# Reading the phonon band of silicon from carbon lines

## The data and the question

A crystal of $^{28}$Si, with host mass $M=$ 27.977 amu, contains isolated carbon atoms on lattice sites. Each carbon isotope gives one infrared line above the phonon band. The readings below are made for this exercise and rounded to one decimal. Their errors are taken as independent, each with standard uncertainty $\sigma=$ 0.1 cm⁻¹, rounding included.

| Isotope | Mass $m'$ (amu) | Line $\omega$ (cm⁻¹) |
|---|---|---|
| $^{12}$C | 12.000 | 607.0 |
| $^{13}$C | 13.003 | 588.5 |
| $^{14}$C | 14.003 | 572.9 |

The task is to infer where the phonon band of the host begins and ends, and how well the readings fix these two edges. Three premises are used: the lattice is harmonic, carbon changes the mass at its site, and all force constants keep their host values. Frequencies are written as wavenumbers throughout. The equations below contain ratios of frequencies, so the conversion factor cancels.

**Predict.** Carbon is lighter than silicon. If the force constants are those of the host, how can a carbon line carry information about the whole band?

The neighbours of the carbon atom move too, and their response is built from the host's phonons. The next section turns this into an equation.

## Step 1: the condition for a local mode

Let $D$ be the dynamical matrix of the perfect host, that is, the force constants divided by $M$. Its eigenvalues are the squared phonon frequencies $\nu^2$. Put an atom of mass $m'=(1-\varepsilon)M$ at site 0, so that

$$\varepsilon=1-\frac{m'}{M}.$$

Dividing the equations of motion by $M$ gives $\omega^2u_l=(Du)_l$ at every site except site 0, where the left side is $(1-\varepsilon)\omega^2u_0$. With $P$ the projector on site 0,

$$(\omega^2-D)\,u=\varepsilon\,\omega^2P\,u .$$

**Predict.** For $\omega$ above the band, what can be done with the matrix on the left?

It has no zero eigenvalue there, so it can be inverted. The component at site 0 is

$$u_0=\varepsilon\,\omega^2\,\big[(\omega^2-D)^{-1}\big]_{00}\,u_0 .$$

Here $u_0\neq0$, since $u_0=0$ would make $u$ a host phonon above the band. The block $[\dots]_{00}$ is a $3\times3$ matrix. Tetrahedral site symmetry makes it a number times the unit matrix. All sites of the diamond lattice are equivalent, so this number is the average of $1/(\omega^2-\nu^2)$ over all phonons. With the phonon density of states normalised as $\int g(\nu)\,d\nu=1$,

$$\boxed{\;\varepsilon\,\omega^2\int\frac{g(\nu)}{\omega^2-\nu^2}\,d\nu=1\;}$$

Any direction of $u_0$ satisfies the same condition, so the mode is triply degenerate.

The product $\omega^2\int g/(\omega^2-\nu^2)\,d\nu=\int g/(1-\nu^2/\omega^2)\,d\nu$ falls steadily as $\omega$ rises above the band. Each $\varepsilon$ therefore gives at most one such frequency. Read backwards, each isotope line gives the value $1/\varepsilon$ of this host function at one frequency.

## Step 2: a band with two unknown edges

Three readings can't determine a whole function $g$. An assumed shape with two unknowns is therefore chosen. Let $\lambda=\nu^2$ be distributed between the edges $a$ and $b$ as

$$\rho(\lambda)=\frac{8}{\pi(b-a)^2}\sqrt{(\lambda-a)(b-\lambda)},\qquad g(\nu)=2\nu\,\rho(\nu^2).$$

This is a semicircle law with mean and variance

$$c=\frac{a+b}{2},\qquad s=\frac{(b-a)^2}{16}.$$

Write $z=\omega^2$ and $G(z)=\int\rho(\lambda)/(z-\lambda)\,d\lambda$. The substitution $\lambda=c+2\sqrt s\cos\theta$ gives

$$G=\frac2\pi\int_0^\pi\frac{\sin^2\theta\,d\theta}{z-c-2\sqrt s\cos\theta}.$$

For $z>b$, define $t$ between 0 and 1 by $z-c=\sqrt s\,(t+1/t)$. The expansion

$$\frac{1}{t+1/t-2\cos\theta}=\frac{t}{1-t^2}\Big(1+2\sum_{n\ge1}t^n\cos n\theta\Big)$$

is multiplied by $\sin^2\theta=\tfrac12(1-\cos2\theta)$ and integrated.

**Predict.** Which terms of the series survive?

The constant and the term $n=2$ survive. They combine to $\frac{t}{1-t^2}(1-t^2)=t$, so $G=t/\sqrt s$. Eliminating $t$ gives

$$z-c=sG+\frac1G .$$

The local-mode condition says $G=1/(\varepsilon z)$. Inserting it and moving $\varepsilon z$ to the left,

$$(1-\varepsilon)\,z=c+\frac{s}{\varepsilon z}.$$

This is a straight line in the variables

$$y=(1-\varepsilon)\,\omega^2,\qquad x=\frac{1}{\varepsilon\,\omega^2},\qquad y=c+s\,x .$$

The slope is the variance of the squared phonon frequencies and the intercept is their mean. The requirement $t<1$ becomes $\sqrt s\,x<1$.

## Step 3: infer the two parameters

Use the outer isotopes first and keep $^{13}$C for a check.

| Isotope | $\varepsilon$ | $x$ (cm²) | $y$ (cm⁻²) |
|---|---|---|---|
| $^{12}$C | 0.57108 | 4.75257 × 10⁻⁶ | 158037 |
| $^{14}$C | 0.49948 | 6.09990 × 10⁻⁶ | 164277 |

With subscripts 1 for $^{12}$C and 3 for $^{14}$C,

$$s=\frac{y_3-y_1}{x_3-x_1},\qquad c=y_1-s\,x_1 .$$

The results are $s=$ 4.632 × 10⁹ cm⁻⁴ and $c=$ 136023 cm⁻². Both lines satisfy $\sqrt s\,x<1$, so they belong to the solution above the band. The edges follow from $a=c-2\sqrt s$ and $b=c+2\sqrt s$:

- upper edge: $\sqrt b=$ 521.67 cm⁻¹,
- lower edge: $a=$ −94.2 cm⁻².

**Pause.** The second number is negative. A negative squared frequency would mean an unstable lattice. Before reading on, decide what must be known before the model is rejected.

The uncertainty of $a$ must be known. The check with the third isotope comes first. For given $c$ and $s$ the positive root of the quadratic equation for $z$ is

$$z=\frac{c+\sqrt{c^2+4(1-\varepsilon)s/\varepsilon}}{2(1-\varepsilon)} .$$

For $^{13}$C it predicts 588.57 cm⁻¹, against the reading 588.5 cm⁻¹. The difference is smaller than $\sigma$, so the third reading doesn't contradict the fitted line.

## Step 4: carry the errors through

Let the readings have small errors $\delta_1$ and $\delta_3$. Since $y\propto\omega^2$ and $x\propto\omega^{-2}$,

$$\delta y_i=\frac{2y_i}{\omega_i}\delta_i,\qquad \delta x_i=-\frac{2x_i}{\omega_i}\delta_i .$$

**Predict.** Both coordinates of a point move together. Do the two movements help or hinder each other in $y=c+sx$?

They add. Differentiating the line equation at each point gives

$$\delta c+x_i\,\delta s=\kappa_i\delta_i,\qquad \kappa_i=\frac{2(y_i+s\,x_i)}{\omega_i}.$$

With $\Delta=x_3-x_1$, the two equations have the solution

$$\delta s=\frac{\kappa_3\delta_3-\kappa_1\delta_1}{\Delta},\qquad
\delta c=\frac{x_3\kappa_1\delta_1-x_1\kappa_3\delta_3}{\Delta}.$$

The edges change by $\delta c\mp\delta s/\sqrt s$, with the upper sign for $a$. Setting $h=1/\sqrt s$,

$$\delta a=\frac{(x_3+h)\kappa_1\delta_1-(x_1+h)\kappa_3\delta_3}{\Delta},$$

$$\delta b=\frac{(x_3-h)\kappa_1\delta_1-(x_1-h)\kappa_3\delta_3}{\Delta}.$$

For independent errors the squares add:

$$\sigma_a=\frac{\sigma}{\Delta}\sqrt{(x_3+h)^2\kappa_1^2+(x_1+h)^2\kappa_3^2},$$

$$\sigma_b=\frac{\sigma}{\Delta}\sqrt{(x_3-h)^2\kappa_1^2+(x_1-h)^2\kappa_3^2}.$$

The numbers are $\sigma_a=$ 1330 cm⁻² for the lower edge and $\sigma_b/(2\sqrt b)=$ 0.60 cm⁻¹ for the upper edge frequency.

The magnitude of $a$ is smaller than $\sigma_a$. The negative sign is therefore no evidence of instability: the readings agree with $a=0$. The uncertainty of the upper edge frequency exceeds that of a single reading, because the small difference $\Delta$ stands in the denominator.

## Step 5: use what is known about the lower edge

**Predict.** Which property of a crystal fixes $a$ without any reading?

A uniform displacement of the crystal costs no energy. With short-range force constants the acoustic branches approach this zero frequency continuously at long wavelength. A stable lattice has no negative $\nu^2$, so the band begins at $a=0$.

One unknown remains, the top of the band $\Omega=\sqrt b$. The assumed density becomes

$$g(\nu)=\frac{16}{\pi\Omega^4}\,\nu^2\sqrt{\Omega^2-\nu^2},\qquad 0\le\nu\le\Omega,$$

which starts as $\nu^2$, the form of the Debye law.

Now $c=b/2$ and $\sqrt s=b/4$. The definition of $t$ gives

$$z=\frac b4\,\frac{(1+t)^2}{t}.$$

The local-mode condition gives $t=\sqrt s\,G=b/(4\varepsilon z)$. Multiplying the two relations yields $\varepsilon=1/(1+t)^2$, hence $t=1/\sqrt\varepsilon-1$. Inserting this into $b=4\varepsilon zt$,

$$\boxed{\;\Omega=f(\varepsilon)\,\omega,\qquad f(\varepsilon)=2\sqrt{\sqrt\varepsilon\,\big(1-\sqrt\varepsilon\big)}\;}$$

The requirement $t<1$ means $\varepsilon>\tfrac14$, which all three isotopes meet. In this model a substitutional atom has a local mode above the band if its mass is below $\tfrac34M=$ 21.0 amu.

Each line now gives its own estimate of $\Omega$, with uncertainty $f\sigma$:

| Isotope | $f(\varepsilon)$ | $\Omega=f\omega$ (cm⁻¹) | $f\sigma$ (cm⁻¹) |
|---|---|---|---|
| $^{12}$C | 0.85935 | 521.62 | 0.086 |
| $^{13}$C | 0.88626 | 521.57 | 0.089 |
| $^{14}$C | 0.91051 | 521.63 | 0.091 |

**Predict.** Should the three estimates be averaged with equal weights?

Their uncertainties differ, so the weights differ. Minimising $\sum_i(\omega_i-\Omega/f_i)^2$ with respect to $\Omega$ gives

$$\hat\Omega=\frac{\sum_i\omega_i/f_i}{\sum_i1/f_i^2},\qquad
\sigma_\Omega=\frac{\sigma}{\sqrt{\sum_i1/f_i^2}} .$$

The second formula follows because $\hat\Omega$ is linear in the readings, each with variance $\sigma^2$. The result is

$\hat\Omega=$ 521.61 cm⁻¹, with $\sigma_\Omega=$ 0.05 cm⁻¹.

The residuals $\omega_i-\hat\Omega/f_i$ are 0.019, -0.047 and 0.028 cm⁻¹ in the order of the table. Each is smaller in magnitude than $\sigma$. Fixing the lower edge and using all three lines has reduced the uncertainty of the upper edge frequency by a factor of 11.7.

The three carbon lines lie along a single falling curve, which flattens as the impurity mass grows and meets the top of the band at $m'=\tfrac34M$. The curve is the local-mode frequency $\hat\Omega/f(\varepsilon)$ plotted against $m'$, with the host mass fixed at 27.977 amu and the band top at the fitted 521.61 cm⁻¹.

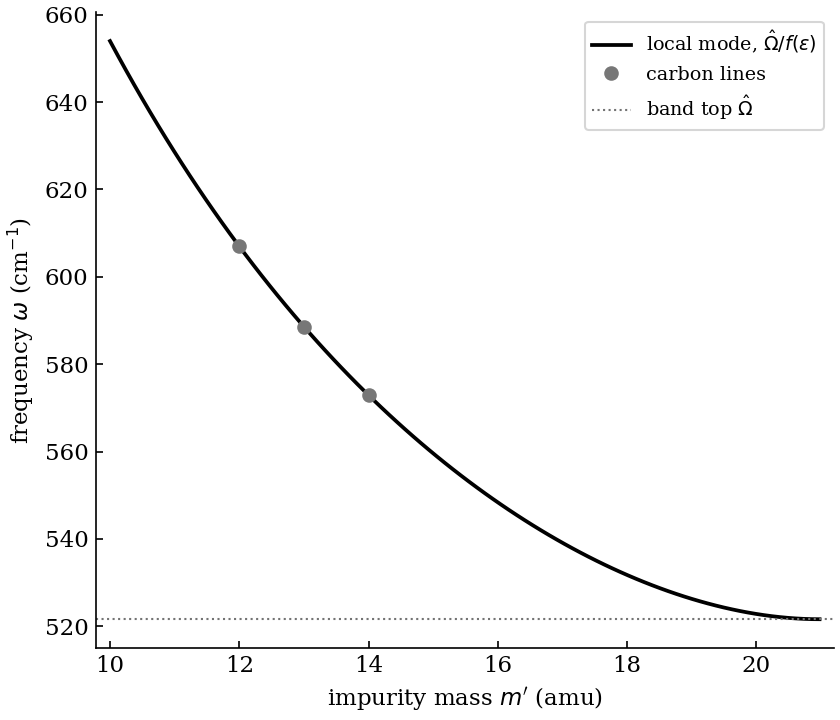

## Step 6: errors that averaging doesn't remove

**A wrong frequency scale.** Suppose every reading is multiplied by the same factor $1+\eta$.

**Predict.** What happens to $\hat\Omega$?

It is multiplied by $1+\eta$ too, since it is linear in the readings and the $f_i$ depend on masses alone. More isotopes don't reduce this error.

**A wrong host mass.** Suppose the analysis uses $M+\delta M$ in place of $M$. Then $\varepsilon$ changes by $\delta\varepsilon=(m'/M)\,\delta M/M$ to first order. Differentiating $\ln f$ gives

$$\frac{\delta\Omega}{\Omega}=\frac{1-2\sqrt\varepsilon}{4\varepsilon\,(1-\sqrt\varepsilon)}\;\frac{m'}{M}\;\frac{\delta M}{M}.$$

**Predict.** Does a host mass that is too large push the inferred band top up or down?

Down, because $\sqrt\varepsilon>\tfrac12$ makes the numerator negative. For the $^{12}$C line and $\delta M=$ 0.1 amu the shift is −0.73 cm⁻¹. Its magnitude exceeds $\sigma_\Omega$, so a mass error of this size matters more than the scatter of the readings.

## What has been inferred

Under the three premises and the assumed semicircle law, the readings place the lower band edge at zero within its uncertainty. With that edge fixed at zero, the phonon band of the model ends at 521.61 ± 0.05 cm⁻¹, and the mean squared phonon frequency is $\hat\Omega^2/2=$ 1.360 × 10⁵ cm⁻². The quoted uncertainty covers the independent reading errors; errors of scale and mass enter through the relations of Step 6.